# A trial function needs room for break-up

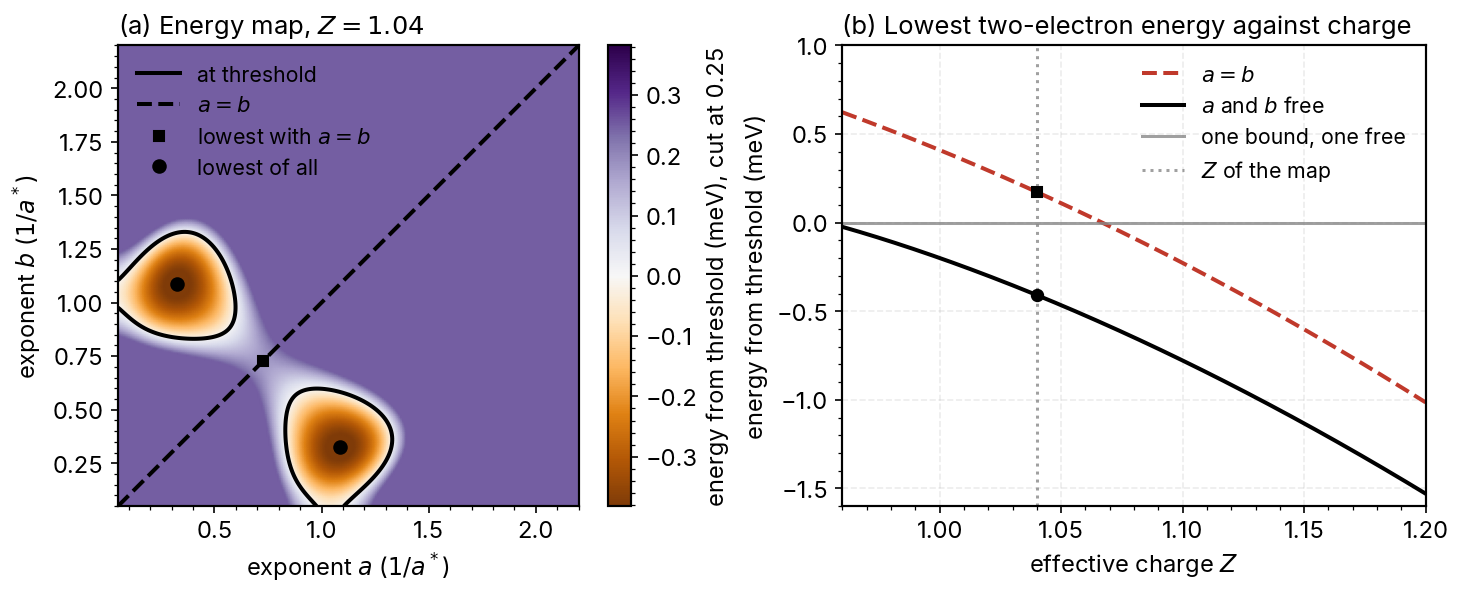

Two electrons share one donor impurity in a semiconductor, modelled as a helium-like atom with effective charge $Z$. Their singlet trial function is built from two orbitals, $e^{-ar}$ and $e^{-br}$, with each electron taking each role in turn. Lengths are in units of the effective Bohr radius $a^*$. Zero energy is the threshold: one electron bound, the other free and at rest.

## A minimum on a line, a pass on the map

In panel (a), walk along the dashed diagonal. The square is the lowest point you meet. Now leave the diagonal there at a right angle: the energy falls on both sides, towards the two dots. The best equal-orbital state is a mountain pass in the full plane. The two dots are one state, since exchanging $a$ and $b$ only exchanges the names of the orbitals.

At the lower dot, $a\approx1.1$ and $b\approx0.33$. Decay lengths go as the inverse exponents, so one orbital reaches about $1.1/0.33\approx3.3$ times as far as the other.

## Where the threshold lies

A lone bound electron has exponent $Z$, and an electron spread out without limit has exponent zero. The broken-up pair therefore belongs at $(a,b)=(Z,0)$, just below the bottom edge of the map. Follow the lower basin down: its black contour opens towards that point. The diagonal never goes there.

This explains the two curves in panel (b). With $a=b$, the trial function cannot let one electron go while keeping the other, so its energy can rise above the grey line. Find the charge where the red curve does so; to the left of it, equal orbitals fail to bind the pair. With $a$ and $b$ free, break-up is included as a limit, so the optimised energy can never end above threshold. Over the charges drawn it stays below, and because a variational energy is an upper bound, that is enough to prove binding within the model.

Run time: a run of the calculation behind this took 0.12 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
